# Initial liquidus slope of a dilute solder alloy

## Conventions and premises

A solvent A, tin in the application, contains a dilute solute B, silver in the application. A liquid solution coexists with an A-rich solid solution at fixed pressure. Composition is the mole fraction of B, counted in atoms: $x_L$ in the liquid and $x_S$ in the solid. $T$ is the absolute temperature and $R$ the molar gas constant. Pure A melts at $T_m$ and absorbs the molar enthalpy of fusion $L>0$. The liquidus is the curve $T(x_L)$ that starts at $T(0)=T_m$.

The premises are:

1. Both phases are in full equilibrium, so each component has the same chemical potential in both. Interface curvature and stress are left out of the model.
2. Solute atoms dissolve singly. In each phase $\varphi$ (liq or sol) the molar Gibbs energy has the form
$$G^{\varphi}(T,x)=(1-x)\,g^{\varphi}(T)+RT\left[x\ln x+(1-x)\ln(1-x)\right]+x\,E^{\varphi}(T,x).$$
Here $g^{\varphi}$ is the molar Gibbs energy of pure A and is continuously differentiable. The function $E^{\varphi}$ holds the energy of the solute and all departures from ideal mixing. It is twice continuously differentiable near $(T_m,0)$, with a smooth formal extension to small negative $x$.

The equilibrium partition coefficient in the dilute limit is
$$k=\lim_{x_L\to0}\frac{x_S}{x_L}.$$

## Step 1: chemical potentials

For $n=n_A+n_B$ moles of a phase, the total Gibbs energy is $nG$ and $x=n_B/n$. Hence $\partial x/\partial n_A=-x/n$ and $\partial x/\partial n_B=(1-x)/n$. Differentiating $nG$ with respect to each amount gives
$$\mu_A=G-x\,\frac{\partial G}{\partial x},\qquad \mu_B=G+(1-x)\frac{\partial G}{\partial x}.$$

With a prime for $\partial/\partial x$, the derivative of the Gibbs energy is
$$\frac{\partial G}{\partial x}=-g+RT\ln\frac{x}{1-x}+E+xE'.$$

Insertion yields, in each phase,
$$\mu_A=g+RT\ln(1-x)-x^2E',$$
$$\mu_B=RT\ln x+E+x(1-x)E'.$$

Departures from ideal mixing therefore enter the solvent's potential with a factor $x^2$, whereas the ideal term is linear in $x$ at leading order.

## Step 2: the two equilibrium conditions

Write $x=x_L$ and $\kappa=x_S/x_L$, so that $x_S=\kappa x$. Also define $\Delta g(T)=g^{\rm liq}(T)-g^{\rm sol}(T)$. Equality of $\mu_A$ in the two phases becomes $F_1=0$, with
$$F_1(T,\kappa,x)=\Delta g(T)-RT\ln\frac{1-\kappa x}{1-x}-x^2\left[E^{\rm liq\,\prime}(T,x)-\kappa^2E^{\rm sol\,\prime}(T,\kappa x)\right].$$

Equality of $\mu_B$ becomes $F_2=0$, with
$$\begin{aligned}F_2(T,\kappa,x)={}&RT\ln\kappa+E^{\rm sol}(T,\kappa x)+\kappa x(1-\kappa x)E^{\rm sol\,\prime}(T,\kappa x)\\&-E^{\rm liq}(T,x)-x(1-x)E^{\rm liq\,\prime}(T,x).\end{aligned}$$

The singular terms $\ln x$ have combined into $\ln\kappa$, so both functions are continuously differentiable near $x=0$ for $\kappa>0$.

At $x=0$ the first condition reads $\Delta g(T)=0$, which the melting point $T=T_m$ satisfies. The second then fixes the partition coefficient:
$$k=\exp\left[\frac{E^{\rm liq}(T_m,0)-E^{\rm sol}(T_m,0)}{RT_m}\right].$$

A solute whose energy is much higher in the solid than in the liquid, measured in units of $RT_m$, thus has a small $k$.

## Step 3: the melting of the pure solvent

At fixed pressure $dg^{\varphi}/dT=-s^{\varphi}$, where $s^{\varphi}$ is the molar entropy of pure A. At the melting point,
$$0=\Delta g(T_m)=L-T_m\,\Delta s(T_m),$$
so that $\Delta s(T_m)=L/T_m$ and
$$\left.\frac{d\Delta g}{dT}\right|_{T_m}=-\frac{L}{T_m}.$$

A difference in heat capacity between liquid and solid changes the curvature of $\Delta g$ at $T_m$, but not this first derivative.

## Step 4: existence of the liquidus branch

The derivatives needed at $(T,\kappa,x)=(T_m,k,0)$ are
$$\frac{\partial F_1}{\partial T}=-\frac{L}{T_m},\qquad \frac{\partial F_1}{\partial\kappa}=0,\qquad \frac{\partial F_2}{\partial\kappa}=\frac{RT_m}{k}.$$

The second vanishes because $\kappa$ enters $F_1$ only through terms that carry at least one factor $x$. The determinant of the derivatives with respect to $T$ and $\kappa$ is therefore
$$\left(-\frac{L}{T_m}\right)\frac{RT_m}{k}=-\frac{RL}{k}\neq0.$$

By the implicit function theorem, $F_1=F_2=0$ defines differentiable functions $T(x)$ and $\kappa(x)$ near $x=0$, with $T(0)=T_m$ and $\kappa(0)=k$. Their physical part is $x\ge0$.

## Step 5: the slope

Differentiating $F_1(T(x),\kappa(x),x)=0$ at $x=0$ gives
$$\frac{\partial F_1}{\partial T}\frac{dT}{dx}+\frac{\partial F_1}{\partial\kappa}\frac{d\kappa}{dx}+\frac{\partial F_1}{\partial x}=0.$$

The middle term is zero by Step 4. For the last term,
$$\left.\frac{\partial}{\partial x}\ln\frac{1-\kappa x}{1-x}\right|_{x=0}=1-\kappa,$$
and the term in $x^2$ has zero derivative at $x=0$. Hence $\partial F_1/\partial x=-RT_m(1-k)$, and
$$-\frac{L}{T_m}\frac{dT}{dx_L}-RT_m(1-k)=0.$$

Solving for the derivative gives the initial liquidus slope:
$$\boxed{\left.\frac{dT}{dx_L}\right|_{x_L=0}=-\frac{RT_m^2}{L}\,(1-k)}$$

The solute enters through $k$ alone. The liquidus falls for $k<1$, starts horizontally for $k=1$ and rises for $k>1$.

**Zero solid solubility.** If the solid is pure A, then $x_S=0$ and there is no equilibrium condition for B. The remaining condition is $F_1=0$ with $\kappa=0$. Since $\partial F_1/\partial T=-L/T_m\neq0$, the same differentiation gives
$$\left.\frac{dT}{dx_L}\right|_{x_L=0}=-\frac{RT_m^2}{L}.$$
This is the boxed result at $k=0$.

## Step 6: a closed liquidus for a finite addition

A finite addition requires further premises. Let the enthalpy and entropy of fusion of A be independent of temperature. Let $E^{\rm liq}$ and $E^{\rm sol}$ be independent of composition, with $E^{\rm liq}-E^{\rm sol}=RT\ln k$. Then $\kappa=k$ along the whole branch considered, and
$$\Delta g(T)=L\left(1-\frac{T}{T_m}\right).$$

The condition $F_1=0$ reduces to
$$L\left(1-\frac{T}{T_m}\right)=RT\ln\frac{1-kx_L}{1-x_L}.$$

Collecting the terms in $T$ gives
$$T(x_L)=\frac{T_m}{1+\dfrac{RT_m}{L}\ln\dfrac{1-kx_L}{1-x_L}}.$$

Its derivative at $x_L=0$ is the boxed slope. Its value at finite $x_L$ measures the error of the tangent within this model.

## Numerical illustration: a model tin–silver solder

The model represents silver in tin with nearly zero solid solubility. Its parameters are an assumed solvent melting temperature $T_m$ = 505 K, an assumed enthalpy of fusion $L$ = 7.0 kJ/mol and an assumed partition coefficient $k$ = 0.01. The results below belong to this model.

The slope scale is $RT_m^2/L$ = 303 K per unit mole fraction, or 3.03 K per atomic percent. Multiplication by $1-k$ gives an initial liquidus fall of 2.999 K per atomic percent of silver. Setting $k=0$ instead would increase this fall by 0.030 K per atomic percent.

For a liquid with a given silver content of 1 atomic percent, the two estimates are:

| Quantity | Tangent at $x_L=0$ | Closed liquidus of Step 6 |
|---|---:|---:|
| Fall of the liquidus (K) | 2.999 | 2.996 |
| Liquidus temperature (K) | 502.00 | 502.00 |

The two falls differ by 0.0026 K. At this composition, the model solder therefore has a liquidus 3.00 K below the melting point of its pure solvent.

The plot below shows the closed liquidus of Step 6 for the model solder and for three other assumed values of $k$, with $T_m$ = 505 K and $L$ = 7.0 kJ/mol held fixed. All curves start at the melting point of the pure solvent; from there the liquidus falls for $k<1$, stays horizontal for $k=1$ and rises for $k>1$.

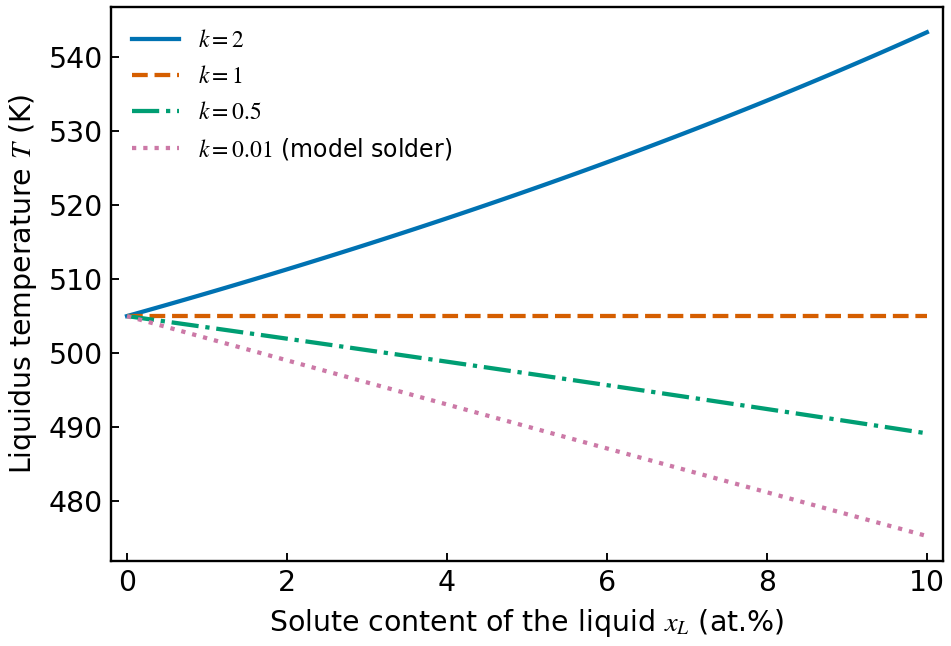

